\section*{Third-order connected energy: limits and scaling}

Take a closed-shell canonical Hartree--Fock reference, $\langle X\rangle=\langle 0|X|0\rangle$, real doubles $T=T_2$, and $H=E_0+H_N$. Here $H_N=F+W$ is normal ordered, so $\langle H_N\rangle=0$.

\textbf{Predict:} what does a logarithm do to closed diagrams?

By the linked-cluster theorem it keeps the connected ones. Differentiating $\ln\langle e^{T^\dagger}(1+\lambda H_N)e^T\rangle$ at $\lambda=0$ gives, as a power series in the amplitudes,
\begin{equation}
E=E_0+\frac{\langle e^{T^\dagger}H_Ne^T\rangle}{\langle e^{T^\dagger}e^T\rangle}
=E_0+\langle e^{T^\dagger}H_Ne^T\rangle_c .
\end{equation}

\textbf{Predict:} which terms survive through third order, if $W$ and $T_2$ count as first order and $F$ as zeroth?

$F$ conserves excitation rank, which removes its linear and cubic terms; $\langle WT_2^2\rangle$ also vanishes by rank. The remaining higher terms are at least fourth order. Hence
\begin{equation}
E_3=E_0+2\langle WT_2\rangle+\langle T_2^\dagger(F+W)T_2\rangle_c .
\end{equation}
This is XCC(3). For UCC, set $\sigma=T_2-T_2^\dagger$. Since $T_2^\dagger T_2|0\rangle\propto|0\rangle$, $\tfrac12\langle[[H_N,\sigma],\sigma]\rangle=\langle T_2^\dagger H_NT_2\rangle$, and the same counting gives UCC(3) $=E_3$. Varying the amplitude of each double $D$ yields the linearised CCD, or CEPA(0), equations:
\begin{equation}
\langle D|W|0\rangle+\langle D|(F+W)T_2|0\rangle_c=0 .
\end{equation}

\subsection*{One dimensionless parameter}

Model two equivalent defect orbitals in a gate oxide as a Hubbard dimer with two electrons, hopping $-t$ ($t>0$) and on-site repulsion $U>0$. Inversion parity excludes singles. With $T_2|0\rangle=\tau|D\rangle$,
\begin{equation}
E_0=\tfrac U2-2t,\quad \langle D|W|0\rangle=\tfrac U2,\quad
\langle D|F|D\rangle=4t,\quad \langle D|W|D\rangle=0 .
\end{equation}
Let $u=U/t$ and $\varepsilon=(E-E_0)/t$. Then
\begin{equation}
\varepsilon(\tau)=\frac{u\tau+4\tau^2}{1+\tau^2}
=(u\tau+4\tau^2)\sum_{k=0}^{\infty}(-1)^k\tau^{2k},\quad |\tau|<1 .
\end{equation}
The series does not terminate. At small $\tau$ the first omitted term is $-u\tau^3$. At large $|\tau|$ the quotient tends to $4+u/\tau$, while the truncation grows as $4\tau^2$.

\textbf{Predict:} where is $u\tau+4\tau^2$ stationary?

At $\tau_3=-u/8$. Comparing with the lower eigenvalue of the two-state problem,
\begin{equation}
\varepsilon_3=-\frac{u^2}{16},\qquad
\varepsilon_{\rm ex}=2-\sqrt{4+\frac{u^2}{4}},\qquad
\frac{\varepsilon_3}{\varepsilon_{\rm ex}}=\frac12\left(1+\sqrt{1+\frac{u^2}{16}}\right).
\end{equation}

\subsection*{Two regimes, two crossovers}

\begin{equation}
\varepsilon_{\rm ex}=
\begin{cases}
-u^2/16+u^4/4^5+\cdots,&u\to0,\\
-u/2+2-4/u+\cdots,&u\to\infty,
\end{cases}
\end{equation}
\begin{equation}
\frac{\varepsilon_3}{\varepsilon_{\rm ex}}=
\begin{cases}
1+u^2/64+\cdots,&u\to0,\\
u/8+1/2+1/u+\cdots,&u\to\infty.
\end{cases}
\end{equation}

\textbf{Predict:} does the total double occupancy $d=\partial E/\partial U$ stay positive?

The truncation gives $d_3=\tfrac12-u/8$, which changes sign at $u=4$. The eigenvalue gives $d_{\rm ex}=\tfrac12-u/(4\sqrt{4+u^2/4})>0$. The leading energy asymptotes $-u^2/16$ and $-u/2$ meet at $u=8$, where also $|\tau_3|=1$.

The energy lowering $-\varepsilon=(E_0-E)/t$ is plotted against $u=U/t$ on logarithmic axes, for the exact eigenvalue, the third-order truncation and the leading large-$u$ asymptote. The exact curve follows the third-order line at small $u$ and bends towards $u/2$ at large $u$, staying below both where they cross. Beyond the crossing the third-order energy keeps its quadratic growth and moves ever further from the exact one.

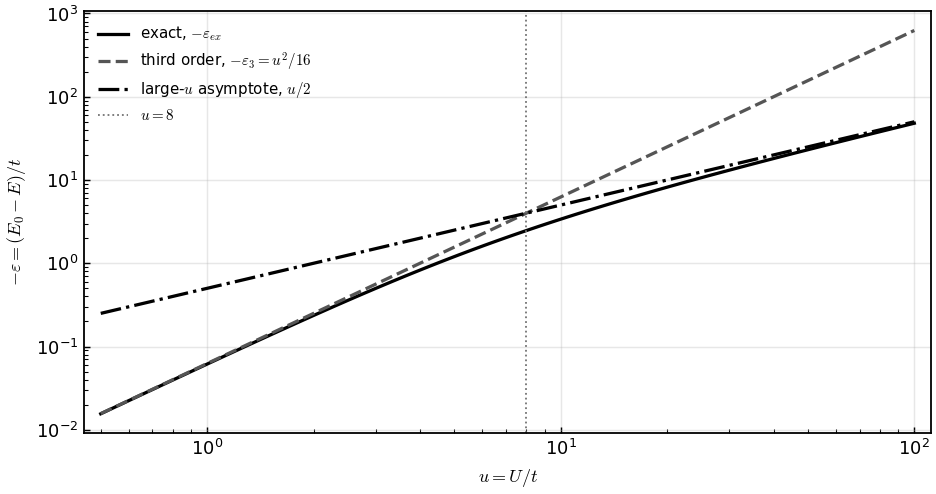

\begin{center}
\begin{tabular}{ccccc}
$U/t$ & $\varepsilon_3$ & $\varepsilon_{\rm ex}$ & $\varepsilon_3/\varepsilon_{\rm ex}$ & $d_3$\\ \hline
1 & $-0.0625$ & $-0.0616$ & 1.0154 & $0.375$\\
2 & $-0.2500$ & $-0.2361$ & 1.0590 & $0.250$\\
4 & $-1.0000$ & $-0.8284$ & 1.2071 & $0$\\
6 & $-2.2500$ & $-1.6056$ & 1.4014 & $-0.250$
\end{tabular}
\end{center}

Over $1\le U/t\le6$, the sign change of $d_3$ lies inside the interval and the crossing of the energy asymptotes lies outside it.